The temperature of a two-point second-law enthalpy: sublimation of ZnSe

Problem

A model of zinc selenide sublimes by the reaction

ZnSe(s) ⇌ Zn(g) + ½ Se₂(g).

Two made-up readings of the total equilibrium pressure are given: P₁ = 0.012 Pa at T₁ = 900 K and P₂ = 13 Pa at T₂ = 1150 K. The standard pressure is p° = 100 kPa, and R = 8.3145 J/(mol K).

Assume the following from T₁ to T₂. The solid is one stoichiometric phase of unit activity. The vapour is an ideal mixture of Zn and Se₂ containing equal numbers of zinc and selenium atoms. The molar heat capacities at constant pressure have the assumed constant values 2.5R for Zn(g), 4.5R for Se₂(g) and 6R for the solid. Reaction quantities are per mole of ZnSe, and all numerical results belong to this model.

(a) Find the enthalpy given by the chord of ln K against 1/T.
(b) Derive the temperature T* at which it equals the standard reaction enthalpy ΔH°.
(c) Show that T* lies between the harmonic and geometric means of T₁ and T₂.
(d) Find ΔH° at T₁ and T₂, and the error made by assigning the chord enthalpy to the midpoint temperature.

Solution

Step 1. Equilibrium constants

Predict before reading on: to what power of the total pressure P is K proportional?

The vapour holds two Zn atoms per Se₂ molecule, so p(Zn) = 2P/3 and p(Se₂) = P/3. Therefore

K = [p(Zn)/p°] √[p(Se₂)/p°] = [2/(3√3)] (P/p°)^(3/2).

The power is 3/2. The readings give K₁ = 1.60 × 10⁻¹¹ and K₂ = 5.71 × 10⁻⁷, with ln(K₂/K₁) = 10.482.

Step 2. The chord enthalpy

Define the chord, or two-point second-law, enthalpy ΔH_ch as −R times the chord slope:

ΔH_ch = −R ln(K₂/K₁)/(1/T₂ − 1/T₁) = Rτ ln(K₂/K₁),

where τ = T₁T₂/(T₂ − T₁) = 4140.0 K. The answer to (a) is

ΔH_ch = 8.3145 J/(mol K) × 4140.0 K × 10.482 = 360.8 kJ/mol.

Step 3. What the chord averages

Predict: does the chord give equal weight to every kelvin of the interval?

At fixed standard pressure the van 't Hoff equation reads d ln K/dT = ΔH°/(RT²). Integrate from T₁ to T₂ and multiply by Rτ:

ΔH_ch = τ ∫ ΔH°(T) dT/T².

Over these limits ∫ dT/T² = 1/T₁ − 1/T₂ = 1/τ, so the weight τ/T² integrates to one. The chord enthalpy is thus a weighted mean of ΔH° that favours the colder end.

Step 4. The temperature T*

The reaction heat capacity is

ΔCp = (2.5 + ½ × 4.5 − 6)R = −10.39 J/(mol K).

Predict: will T* depend on this value?

For constant ΔCp, Kirchhoff's law dΔH°/dT = ΔCp gives ΔH°(T) = B + ΔCp T within the interval, with B a constant. Insert this in the weighted mean:

ΔH_ch = τ [B/τ + ΔCp ln(T₂/T₁)] = B + ΔCp τ ln(T₂/T₁).

The right side is ΔH°(T) evaluated at

T* = T₁T₂ ln(T₂/T₁)/(T₂ − T₁).

Hence ΔH_ch = ΔH°(T*) for any constant ΔCp, and T* depends on neither B nor ΔCp. Since ΔCp is nonzero here, no other temperature in the interval has this enthalpy. The answer to (b) is

T* = 4140.0 K × 0.24512 = 1014.8 K.

Step 5. Bounds on T*

Write T_g = √(T₁T₂) for the geometric mean and T_h = 2T₁T₂/(T₁ + T₂) for the harmonic mean. Put u = ½ ln(T₂/T₁) > 0, so that T₁ = T_g exp(−u) and T₂ = T_g exp(u). Substitution gives

T* = T_g u/sinh u and T_h = T_g/cosh u.

Predict: which two inequalities for hyperbolic functions settle (c)?

They are sinh u > u and u > tanh u. Both hold because sinh u − u and u − tanh u vanish at u = 0 and have the positive derivatives cosh u − 1 and tanh²u for u > 0. The first gives T* < T_g. The second, divided by sinh u, gives u/sinh u > 1/cosh u, so T* > T_h. Thus T_h < T* < T_g, here

1009.8 K < 1014.8 K < 1017.3 K.

Step 6. Moving to other temperatures

Kirchhoff's law now reads ΔH°(T) = ΔH_ch + ΔCp (T − T*). With T₁ − T* = -114.8 K and T₂ − T* = 135.2 K,

ΔH°(T₁) = 362.0 kJ/mol and ΔH°(T₂) = 359.4 kJ/mol.

Predict: is ΔH_ch too high or too low as a value for the midpoint T_a = (T₁ + T₂)/2 = 1025.0 K?

The midpoint, T_a = T_g cosh u, lies above T_g and hence above T*, and ΔH° falls with temperature because ΔCp is negative. The chord enthalpy is therefore too high for the midpoint, by

ΔH_ch − ΔH°(T_a) = ΔCp (T* − T_a) = (−10.39 J/(mol K)) × (-10.19 K) = 106 J/mol.

The midpoint and the geometric and harmonic means are compared with T* by plotting each mean minus T* against T₂, with T₁ = 900 K held fixed. T_h stays below T* and T_g above it, and all three gaps grow as the interval widens. The midpoint is always the farthest off: at T₂ = 1150 K it lies 10.2 K above T*, against 2.5 K for the geometric mean.

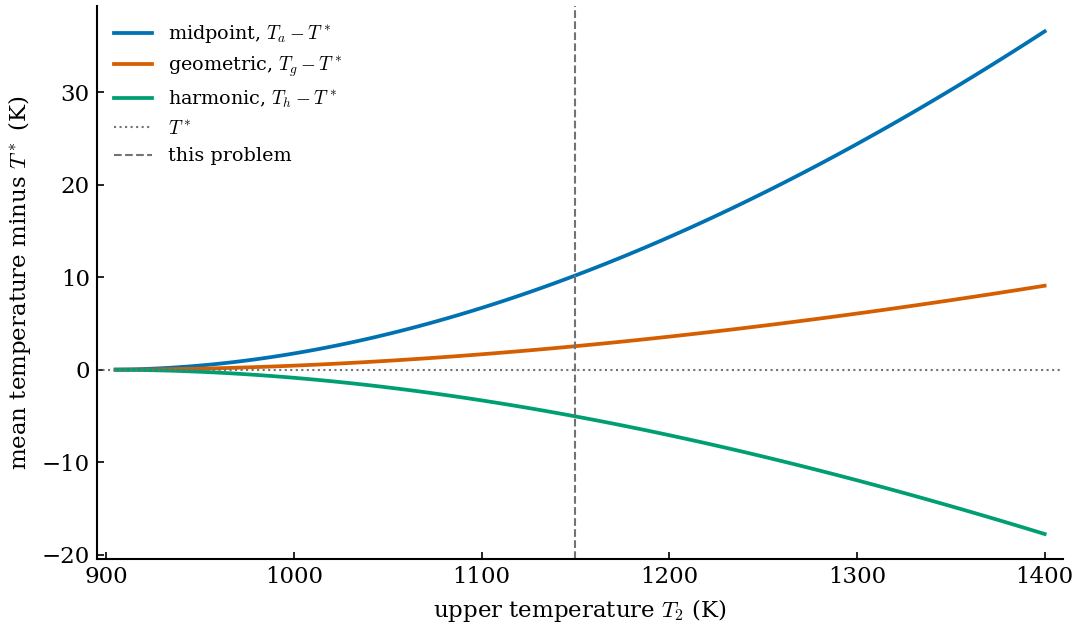

